# Overetch caused by slow crystallites: limits and scaling

## Model

- Each cycle of thermal atomic layer etching fluorinates the surface and removes the fluoride by ligand exchange. Both steps are taken as saturated on every exposed surface. The surface then recedes along its normal by a fixed distance per cycle, taken as independent of orientation.
- The film is flat, of thickness $h$, with depth $z$ measured from its top. Isolated crystalline columns of circular section and radius $r$ run through the whole thickness of an amorphous matrix.
- The etch per cycle is $c$ in the columns, $a$ in the matrix and $s$ in the underlayer, with $c<a$.
- The cycle count $n$ is continuous unless stated otherwise. By Fermat's principle, a front of local normal speed $v$ reaches a point at the least value of $\int dl/v$ over paths from the initial surface.
- Etching stops at the count $N$ at which the last film material is removed. The recess $D$ is the depth of the underlayer surface beneath the matrix, measured from the original interface.

No path through the film beats the vertical one through the matrix. The matrix front therefore stays flat and opens the underlayer at $N_a=h/a$. Every later cycle removes $s$:

$$D=s\left(N-\frac ha\right). \tag{1}$$

## Dimensional analysis

The five lengths $h,r,a,c,s$ form four independent ratios:

$$k=\frac ca,\qquad \sigma=\frac sc,\qquad \rho=\frac rh,\qquad \frac ch .$$

Multiplying $a$, $c$ and $s$ by a common factor divides $N$ by that factor and leaves the sequence of front shapes unchanged. Hence $c/h$ drops out of the recess:

$$D=h\,F(k,\sigma,\rho).$$

## Wide columns

If the base of the column axis is first reached from above, the film clears at $N=h/c$. The overetch count $\Delta=N-N_a$ and the recess are

$$\Delta=h\left(\frac1c-\frac1a\right),\qquad D_0=s\,h\left(\frac1c-\frac1a\right)=h\,\sigma(1-k). \tag{2}$$

Two competing routes, through the sidewall and through the underlayer, set the range of $r$ in which (2) holds.

## Sidewall attack

The matrix uncovers the column wall at depth $z'$ at count $z'/a$. Entering there, the front reaches a point at depth $z$ and distance $d$ inside the wall at

$$n(z')=\frac{z'}{a}+\frac{\sqrt{d^2+(z-z')^2}}{c}.$$

This function is convex, and its derivative vanishes at $z-z'=kd/\sqrt{1-k^2}$. The minimum is

$$n_{\rm side}=\frac za+\frac du,\qquad u=\frac{c}{\sqrt{1-k^2}}. \tag{3}$$

Equation (3) describes a conical facet whose foot moves inward along the interface by $u$ per cycle.

The route from the top takes $z/c$. The side route wins for $d<z\sqrt{(1-k)/(1+k)}$. In that range $z-z'<kz/(1+k)<z$, so the entry point does lie on the wall.

For $s\le u$, a detour through the underlayer advances laterally no faster than the foot and gains nothing. Neither $z/c$ nor $n_{\rm side}$ decreases with $z$ or $d$, so the last point removed is $z=h$, $d=r$:

$$N=\min\left(\frac hc,\ \frac ha+\frac ru\right),\qquad F=\sigma\min\left(1-k,\ \rho\sqrt{1-k^2}\right). \tag{4}$$

The interface on the axis is just being reached at this count, so $D$ is also the height of the relief left in the underlayer. The two branches meet at

$$r_*=u\Delta=h\sqrt{\frac{1-k}{1+k}}. \tag{5}$$

## Regimes for $s\le u$

**Radius.**

- Wide, $r\ge r_*$: $D=D_0$, with no correction in $1/r$. Since $r_*<h$, a column with $r\ge h$ is wide for every $k$.
- Narrow, $r<r_*$: $D=sr/u=D_0\,r/r_*$, which vanishes linearly with $r$.
- The crossover is a kink in $D(r)$.

The number of columns per area does not enter (4). With mixed radii, the largest column sets $N$.

**Thickness.** At fixed $r$, the recess is proportional to $h$ up to

$$h_*=r\sqrt{\frac{1+k}{1-k}}$$

and stays at $sr/u$ beyond it. For $h>h_*$,

$$N=\frac ha\left(1+\frac rh\,\frac{\sqrt{1-k^2}}{k}\right).$$

A thick film thus clears at the amorphous count, with a relative correction that falls as $1/h$.

**Strong contrast.** Let $k\to0$ by raising $a$ at fixed $c$ and $s$, with $\sigma\le1$. Equations (2), (4) and (5) give

$$D_0=\frac{sh}{c}(1-k),\qquad D_{\rm narrow}=\frac{sr}{c}\left(1-\frac{k^2}{2}+O(k^4)\right),$$

$$\frac{r_*}{h}=1-k+\frac{k^2}{2}+O(k^3).$$

The limit is $D=\sigma\min(h,r)$: the matrix vanishes at once, and the bare column is consumed across its height or its radius, whichever is shorter. A finite $a$ corrects the wide result at first order in $k$ and the narrow result at second order.

A kink at $r=r_*$ separates the linear rise for narrow columns from the plateau for wide ones in each curve of $D/(\sigma h)$ against $\rho$, drawn from (4) at fixed $k$ for $s\le u$. As $k$ grows from zero, the plateau drops as $1-k$ and the kink moves from $\rho=1$ to smaller radii, while the initial slope $\sqrt{1-k^2}$ at first barely changes.

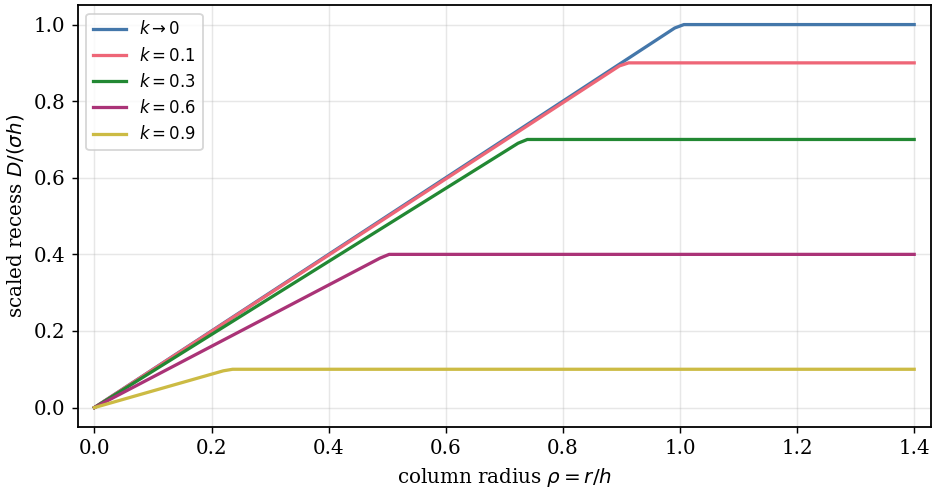

**Weak contrast.** Let $\delta=1-k\to0$ at fixed $a$ and $s$. Then

$$D_0=\frac{sh}{a}\,\frac{\delta}{1-\delta}=\frac{sh}{a}\left(\delta+\delta^2+O(\delta^3)\right),$$

$$\frac{r_*}{h}=\sqrt{\frac{\delta}{2-\delta}}=\sqrt{\frac\delta2}\left(1+\frac\delta4+O(\delta^2)\right).$$

Since $r_*\to0$, any fixed column ends up wide, and its recess vanishes linearly in $\delta$.

**Crossovers in contrast.** For $\rho<1$, solving $r_*=r$ shows that the column is wide when $k\ge k_*$, where

$$k_*=\frac{1-\rho^2}{1+\rho^2}.$$

For wide columns $\Delta/N_a=(1-k)/k$. The overetch therefore outlasts the etch of the matrix when $k<1/2$.

## Slow and fast underlayer

For $s\le u$, the count $N$ is independent of $s$, so $D$ is proportional to $s$ with no correction. The crossover $s=u$ lies at $\sigma_*=1/\sqrt{1-k^2}$.

For $s>u$, an undercut runs along the interface by $s$ per cycle, ahead of the facet. It reaches the axis at count $h/a+r/s$.

- If $r\ge s\Delta=D_0$, it arrives no earlier than $h/c$. Here $r>r_*$ as well, so (2) holds.
- If $r<D_0$, it arrives before both other routes. The column is cut from its support while crystalline material remains, and (4) does not apply.

Combining both ranges of $s$, equation (2) holds for

$$r\ \ge\ \max(u,s)\,\Delta=\max(r_*,D_0). \tag{6}$$

## Whole cycles

The ratio $c/h$ returns when etching stops at the whole number $\lceil N\rceil$. Keep the fronts advancing uniformly within a cycle. Equation (1) becomes

$$D_{\rm int}=s\left(\lceil N\rceil-\frac ha\right),\qquad 0\le D_{\rm int}-D<s .$$

- The relative correction is below $s/D$, the reciprocal of the number of overetch cycles.
- For wide columns this bound reaches 1 at the thickness $h_1=ac/(a-c)$.
- For $h\le c$, one cycle clears the film and $D_{\rm int}=s(1-h/a)$. This tends to $s$ as $h\to0$, whereas $D\to0$.

## Numbers: partly annealed Al₂O₃ on Ga₂O₃

Take $h$ = 20 nm. The etches per cycle are assumed: $a$ = 0.1 nm for amorphous Al₂O₃, $c$ = 0.03 nm for crystalline Al₂O₃ and $s$ = 0.01 nm for Ga₂O₃. The results below belong to this model.

**Scales.** The ratios are $k$ = 0.300 and $\sigma$ = 0.333. The facet foot moves by $u$ = 0.0314 nm per cycle, so $s<u$ and (4) applies.

The matrix clears after 200 cycles and a wide column after 666.7. The 466.7 overetch cycles give $D_0$ = 4.67 nm. The crossover radius is $r_*$ = 14.7 nm.

| Assumed $r$ (nm) | Regime | $N$ | $D$ (nm) |
|---|---|---|---|
| 2 | narrow | 263.6 | 0.636 |
| 5 | narrow | 359.0 | 1.59 |
| 10 | narrow | 518.0 | 3.18 |
| 30 | wide | 666.7 | 4.67 |

**Expansions.** For $r$ = 5 nm, the leading strong-contrast term $sr/c$ is 1.667 nm. The $k^2$ correction brings it to 1.592 nm, against 1.590 nm from (4). This column would be wide in a film thinner than $h_*$ = 6.81 nm, or for $k$ above $k_*$ = 0.882.

**Whole cycles.** Stopping at 667 cycles adds 0.0033 nm to $D_0$. The corresponding crossover thickness is $h_1$ = 0.0429 nm.

**Recess budget.** Require $D\le D_{\max}$ = 1 nm. Wide columns then need a selectivity

$$\frac cs\ge\frac{h(1-k)}{D_{\max}},$$

which is 14, while the model has $c/s$ = 3. At the model's selectivity, the budget is met for radii up to $uD_{\max}/s$ = 3.14 nm.

**Fast underlayer.** An assumed $s$ = 0.06 nm per cycle exceeds $u$ and gives $D_0$ = 28 nm. By (6), this is also the least radius for which (2) holds. The column of radius 30 nm meets that condition, and the three narrower ones detach before they are consumed.